# Response of the linear transmission cross-coefficient to aperture, pitch, wavelength and source size

## Question

A mask of opaque lines and clear spaces of equal width, with half-pitch 350 nm and pitch $p$ = 700 nm, is imaged with i-line light of wavelength $\lambda$ = 365 nm. The numerical aperture is NA = 0.6. The source is a disc with partial coherence factor $\sigma$ = 0.5, the ratio of the illumination aperture to NA. This is the reference setting.

Take the following premises. The light is scalar and monochromatic, and the mask is thin. The source is uniform, its points are mutually incoherent, and $0<\sigma\le1$. The pupil is ideal and the image is in focus: the amplitude transmission is 1 inside the aperture and 0 outside. Lengths and apertures are referred to the wafer side, and intensities to the image of a clear mask.

Derive the linear transmission cross-coefficient $T=\mathrm{TCC}(f,0)$ at the normalised frequency $f$ of the grating, and relate it to the slope $G$ of the image at a line edge. Then make each change (a) to (f) separately, starting from the reference setting. Predict the sign and size of the effect by reasoning, and check the prediction by calculation.

- **(a)** NA is raised to 0.66 at fixed $\sigma$.
- **(b)** The half-pitch is reduced to 300 nm.
- **(c)** The wavelength is reduced to 248 nm.
- **(d)** $\sigma$ is raised to 0.6.
- **(e)** $\sigma$ is lowered to 0.1.
- **(f)** NA is raised to 0.66 at fixed illumination aperture $\sigma\,\mathrm{NA}$.
- **(g)** Repeat (d) for a half-pitch of 250 nm, and find the half-pitch at which the response to $\sigma$ changes sign.

## Solution

### 1. The closed form

Measure directions by their direction sines divided by NA. The pupil function $P$ is then 1 on the unit disc, and the source is a disc of radius $\sigma$. For light from the source point $\mathbf s$, diffraction order $n$ of the grating lies at $\mathbf s+nf\,\mathbf e_x$, where $\mathbf e_x$ is the unit vector across the lines and

$$f=\frac{\lambda}{p\,\mathrm{NA}}. \tag{1}$$

The transmission cross-coefficient is the source average

$$\mathrm{TCC}(f_1,f_2)=\frac{1}{\pi\sigma^2}\int_{|\mathbf s|\le\sigma}P(\mathbf s+f_1\mathbf e_x)\,P^*(\mathbf s+f_2\mathbf e_x)\,d^2s. \tag{2}$$

Since $\sigma\le1$, the zero order passes for every source point. For $f_1=f$ and $f_2=0$ the integral is therefore the overlap area $A$ of the source disc and a unit disc whose centre is at distance $f$. Thus $T=A/(\pi\sigma^2)$ is the fraction of the source for which order $+1$ passes the pupil.

For $f\le1-\sigma$ the source lies wholly inside the shifted pupil, and for $f\ge1+\sigma$ the discs have no common area. Between these limits the circles cross at two points. Let $\alpha$ be the angle at the source centre between the line of centres and the ray to a crossing point, and let $\beta$ be the corresponding angle at the pupil centre. With $h$ for half the common chord, the law of cosines and the height of the triangle give

$$\cos\alpha=\frac{f^2+\sigma^2-1}{2f\sigma},\qquad \cos\beta=\frac{f^2+1-\sigma^2}{2f},\qquad h=\sigma\sin\alpha=\sin\beta. \tag{3}$$

The chord divides the overlap into two circular segments, of areas $\sigma^2(\alpha-\sin\alpha\cos\alpha)$ and $\beta-\sin\beta\cos\beta$. Because $\sigma\cos\alpha+\cos\beta=f$, their sum is $A=\sigma^2\alpha+\beta-fh$. Hence

$$T=\begin{cases}1, & 0\le f\le1-\sigma,\\ \dfrac{\sigma^2\alpha+\beta-fh}{\pi\sigma^2}, & 1-\sigma<f<1+\sigma,\\ 0, & f\ge1+\sigma.\end{cases} \tag{4}$$

### 2. From the coefficient to the image

Put $x=0$ at the centre of a space. The Fourier amplitudes of the mask are $a_0=1/2$ and $a_n=\sin(n\pi/2)/(n\pi)$, so $a_{\pm1}=1/\pi$ and $a_{\pm2}=0$. The third and higher orders miss the pupil when $3f>1+\sigma$, which holds in every case of the question. Adding the intensities from all source points gives

$$I(x)=\sum_{m,n}a_m a_n^*\,\mathrm{TCC}(mf,nf)\,e^{2\pi i(m-n)x/p}.$$

The symmetry of the discs gives $\mathrm{TCC}(-f,0)=T$, and $|P|^2=P$ gives $\mathrm{TCC}(\pm f,\pm f)=T$. The sum becomes

$$I(x)=\frac14+\frac{2T}{\pi^2}+\frac{2T}{\pi}\cos\frac{2\pi x}{p}+\frac{2}{\pi^2}\,\mathrm{TCC}(f,-f)\cos\frac{4\pi x}{p}.$$

At the geometric line edge, $x=p/4$, the last term has zero slope. The magnitude of the edge slope is therefore

$$G=\left|\frac{dI}{dx}\right|_{x=p/4}=\frac{4T}{p}. \tag{5}$$

At fixed pitch, $G$ and $T$ change by the same percentage.

### 3. Two rules of response

Both rules refer to the range of partial overlap, $1-\sigma<f<1+\sigma$.

**Chord rule.** Moving the centres apart by $df$ removes a strip of width $df$, measured along the line of centres, and of total height $2h$. So $dA=-2h\,df$ and

$$\frac{\partial T}{\partial f}=-\frac{2h}{\pi\sigma^2}<0. \tag{6}$$

By (3), $\alpha$ falls steadily as $f$ grows. The half-chord $h=\sigma\sin\alpha$ therefore has a single maximum, $h=\sigma$, at $\alpha=\pi/2$, where $f=\sqrt{1-\sigma^2}$. There the curve $T(f)$ is steepest and its curvature vanishes.

**Ring rule.** Widening the source by $d\sigma$ adds a thin ring, of which an arc of length $2\sigma\alpha$ lies inside the shifted pupil. So $dA=2\sigma\alpha\,d\sigma$. Allowing for the growth of the normalising area gives

$$\frac{\partial T}{\partial\sigma}=\frac{2}{\sigma}\left(\frac{\alpha}{\pi}-T\right)=\frac{2(fh-\beta)}{\pi\sigma^3}. \tag{7}$$

A wider source raises $T$ if the transmitted fraction $\alpha/\pi$ of the new ring exceeds the transmitted fraction $T$ of the existing disc, and lowers it in the opposite case. For $f\le1$ we have $fh=f\sin\beta<\beta$, so the derivative is negative.

The size of an effect is predicted by the linear estimate

$$\Delta T\approx\frac{\partial T}{\partial f}\,\Delta f+\frac{\partial T}{\partial\sigma}\,\Delta\sigma, \tag{8}$$

with the derivatives taken at the starting point.

### 4. The reference setting

Equation (1) gives $f$ = 0.869, which lies between $1-\sigma$ = 0.5 and $1+\sigma$ = 1.5. From (3), $\alpha$ = 1.565 rad, $\beta$ = 0.524 rad and $h$ = 0.500. Equations (4) and (5) then give

**$T$ = 0.611 and $G$ = 3.49 µm⁻¹.**

The two derivatives are $\partial T/\partial f$ = -1.273 and $\partial T/\partial\sigma$ = -0.454. The steepest point of $T(f)$ lies at $\sqrt{1-\sigma^2}$ = 0.866, which differs from the reference frequency by 0.3 %. The reference setting thus sits on the nearly straight part of the curve.

### 5. The changes

#### (a) Larger NA at fixed σ

*Reasoning.* By (1), $f$ falls to 0.790, a change of -0.0790. The centres approach each other and the overlap grows, so $T$ rises. The chord rule predicts $\Delta T$ ≈ +0.101. The chord is near its maximum and varies little over the step, so the calculated change should be close to this.

*Calculation.* Equation (4) gives $T$ = 0.712, so $\Delta T$ = +0.100, which differs from the estimate by 0.4 %. The edge slope rises by 16.4 %.

#### (b) Smaller half-pitch

*Reasoning.* A finer grating diffracts through a larger angle, and $f$ rises to 1.014. The overlap shrinks, and the chord rule predicts $\Delta T$ ≈ -0.184.

Two effects compete in $G=4T/p$: the factor $1/p$ grows while $T$ falls. Since $f\propto1/p$, equations (5) and (6) give

$$\frac{\partial\ln G}{\partial\ln p}=\eta-1,\qquad \eta=-\frac fT\frac{\partial T}{\partial f}=\frac{2fh}{\pi\sigma^2T}.$$

At the reference setting $\eta$ = 1.81, which exceeds 1. The loss of $T$ prevails, and the edge should become less steep. Inserting the estimated $T$ and the new pitch in (5) predicts a fall of 18.5 %.

*Calculation.* Equation (4) gives $T$ = 0.430, so $\Delta T$ = -0.182, which differs from the estimate by 1.3 %. The edge slope is 2.86 µm⁻¹, a fall of 18.0 %. On further reduction $T$ reaches zero at $f=1+\sigma$, that is, at the half-pitch $\lambda/[2\,\mathrm{NA}(1+\sigma)]$ = 203 nm.

#### (c) Shorter wavelength

*Reasoning.* The frequency falls to $f$ = 0.590, so $T$ rises. It stays below 1, because $f$ still exceeds $1-\sigma$. The chord rule predicts $\Delta T$ ≈ +0.355. This step leads well away from the steepest point, and the chord shortens on the way, so the estimate should be too large.

*Calculation.* The half-chord has shrunk to $h$ = 0.367. Equation (4) gives $T$ = 0.940, so $\Delta T$ = +0.329, below the estimate as predicted. The edge slope rises by 53.8 %.

#### (d) Wider source

*Reasoning.* The frequency is unchanged and below 1, so the ring rule predicts a fall. The added ring has a transmitted fraction $\alpha/\pi$ = 0.498, less than the fraction 0.611 of the disc to which it is added. Equation (8) predicts $\Delta T$ ≈ -0.045.

*Calculation.* Equation (4) gives $T$ = 0.571, so $\Delta T$ = -0.040. The loss is smaller than estimated because the derivative weakens over the step, to -0.356 at its end. The edge slope falls by 6.5 %.

#### (e) Narrower source

*Reasoning.* By the ring rule, removing the outer rings raises $T$. The rise ends when the whole source fits inside the shifted pupil, at $\sigma=1-f$ = 0.131. The new value, 0.1, lies below this threshold, so the geometry predicts $T=1$. The linear estimate gives $\Delta T$ ≈ +0.181, but it takes no account of the threshold or of the factor $1/\sigma^3$ in (7).

*Calculation.* The first branch of (4) applies, so $T=1$ and $\Delta T$ = +0.389, more than twice the linear estimate. At the midpoint of the step, $\sigma$ = 0.3, the derivative has already steepened to -0.981. The edge slope rises by 63.5 % to $4/p$ = 5.71 µm⁻¹, the largest value that (5) allows at this pitch.

#### (f) Larger NA at fixed illumination aperture

*Reasoning.* Both $f$ and $\sigma$ now scale as $1/\mathrm{NA}$, and they fall to 0.790 and 0.455. Each change raises $T$, so the gain should exceed that of (a). Combining (6) and (7) gives

$$\frac{dT}{d\ln\mathrm{NA}}=-f\frac{\partial T}{\partial f}-\sigma\frac{\partial T}{\partial\sigma}=\frac{2\beta}{\pi\sigma^2}.$$

At fixed $\sigma$ the corresponding rate is $2fh/(\pi\sigma^2)$. The estimate of (a) is therefore multiplied by $\beta/(fh)$ = 1.20, which gives $\Delta T$ ≈ +0.121.

*Calculation.* Equation (4) gives $T$ = 0.743, so $\Delta T$ = +0.131. This exceeds both the linear estimate and the gain in (a). The edge slope rises by 21.5 %.

#### (g) Wider source at a finer pitch

*Reasoning.* At a half-pitch of 250 nm, $f$ = 1.217. Since $f>1$, the centre of the source lies outside the shifted pupil, and source points within the radius $f-1$ contribute nothing to $T$. At $\sigma$ = 0.5 the disc has $T$ = 0.199, while its rim has the larger transmitted fraction $\alpha/\pi$ = 0.295. The ring rule now predicts a rise, $\Delta T$ ≈ +0.038.

*Calculation.* At $\sigma$ = 0.6, equation (4) gives $T$ = 0.230, so $\Delta T$ = +0.031. The sign is opposite to that in (d).

By (7), the response to $\sigma$ vanishes where

$$f=\frac{\beta}{\sin\beta}.$$

For $1\le f<1+\sigma$, equation (3) shows that $\beta$ falls as $f$ grows, so $f-\beta/\sin\beta$ increases steadily. This difference is negative at $f=1$ and tends to $\sigma$ as $f\to1+\sigma$, so it has a single root. For $\sigma$ = 0.5 the root is $f$ = 1.042, a half-pitch of **292 nm**. Within the range of partial overlap, a slightly wider source lowers $T$ for coarser gratings and raises it for finer ones.

The normalised frequency $f$ is varied in the figure, which shows $T$ from (4) with $\sigma$ held at 0.1, 0.5 and 0.6. A wider source spreads the fall from 1 to 0 over a wider range of $f$, lowering $T$ at the reference frequency $f$ = 0.869 and raising it at the frequency $f$ = 1.217 of case (g). The curves for the two wider sources cross close to $f$ = 1.042, where the response to $\sigma$ changes sign for $\sigma$ = 0.5.

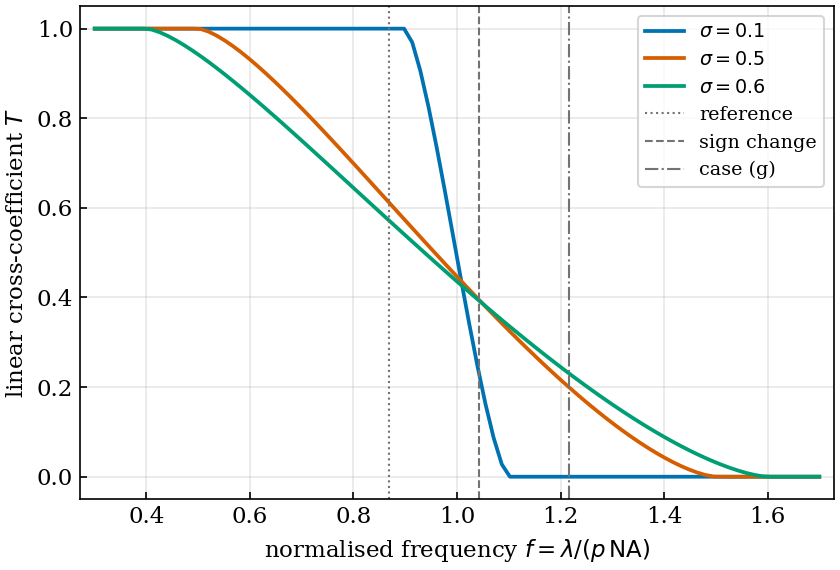

### 6. Results for the changes from the reference setting

| Case | $f$ | $\sigma$ | $\Delta T$ from (8) | $\Delta T$ from (4) | $T$ | Change of $G$ (%) |
|---|---|---|---|---|---|---|
| Reference | 0.869 | 0.500 | – | – | 0.611 | – |
| (a) Larger NA, fixed $\sigma$ | 0.790 | 0.500 | +0.101 | +0.100 | 0.712 | +16.4 |
| (b) Smaller half-pitch | 1.014 | 0.500 | -0.184 | -0.182 | 0.430 | -18.0 |
| (c) Shorter wavelength | 0.590 | 0.500 | +0.355 | +0.329 | 0.940 | +53.8 |
| (d) Wider source | 0.869 | 0.600 | -0.045 | -0.040 | 0.571 | -6.5 |
| (e) Narrower source | 0.869 | 0.100 | +0.181 | +0.389 | 1 | +63.5 |
| (f) Larger NA, fixed $\sigma\,\mathrm{NA}$ | 0.790 | 0.455 | +0.121 | +0.131 | 0.743 | +21.5 |